# Dephasing time of a clean wire

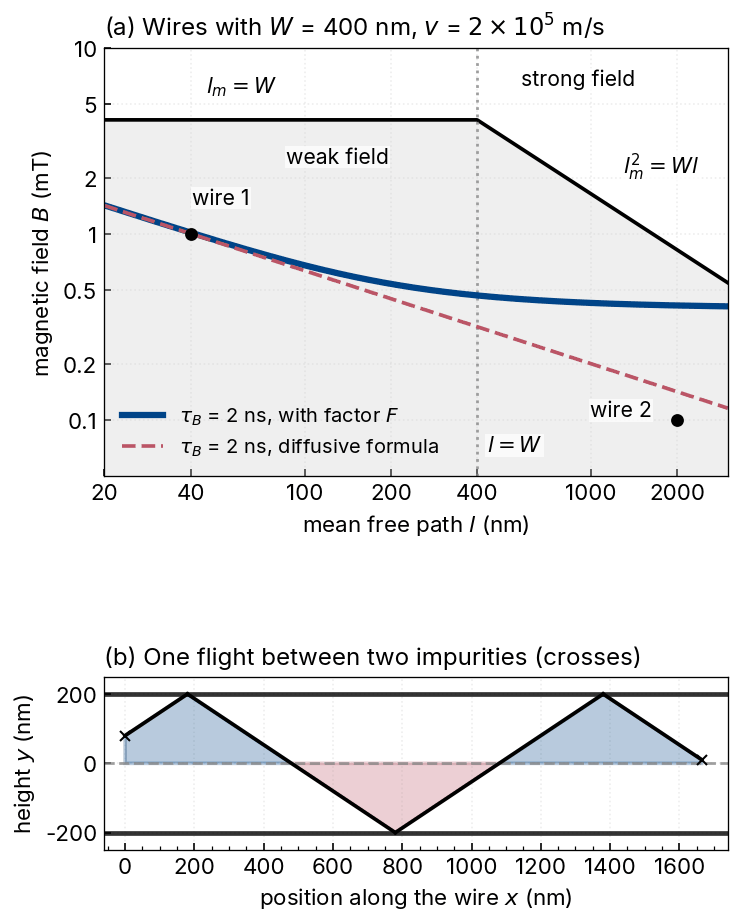

In a magnetic field, an electron path that returns to its start and the same path run backwards drift out of phase. The time this takes is $\tau_B$. Panel (a) shows where $\tau_B=2$ ns in a classical model of a flat wire of width $W$ with mirror-like walls. The blue curve includes straight flights between walls through a factor $F$; the dashed curve assumes diffusion even across the width.

## Exercise

1. Estimate $\tau_B$ for wire 2, first with the factor $F$, then with the diffusive formula.
2. The phase gained in a flight is proportional to the signed area between path and midline. In panel (b), find the longest wall-to-wall stretch that adds no net area. Use it to explain the difference between your two times.

## Solution

**1.** Wire 2 lies well inside the weak-field region. Phases there are proportional to $B$, and the dephasing rate follows their mean square, so $\tau_B\propto B^{-2}$ at fixed mean free path $l$.

Go straight up from wire 2, which sits at 0.1 mT. The dashed line is met at about 0.14 mT and the blue curve at about 0.41 mT. Both mark 2 ns, so

$$\tau_B^{F}\approx 2\ \text{ns}\left(\frac{0.41}{0.1}\right)^2\approx 34\ \text{ns},\qquad
\tau_B^{\rm diff}\approx 2\ \text{ns}\left(\frac{0.14}{0.1}\right)^2\approx 4\ \text{ns}.$$

**2.** The stretch runs from the first upper-wall hit, near $x=180$ nm, to the second, near 1380 nm. It consists of two complete crossings, each with equal areas above and below the midline. Some 1200 nm of a 1660 nm advance therefore adds no phase; only the two end pieces count.

The diffusive formula in effect keeps the height fixed during each flight, so nothing cancels. It overestimates the dephasing rate more than eightfold.

The 34 ns belongs to the classical model. In a real wire so clean and narrow, quantized transverse motion could change it considerably.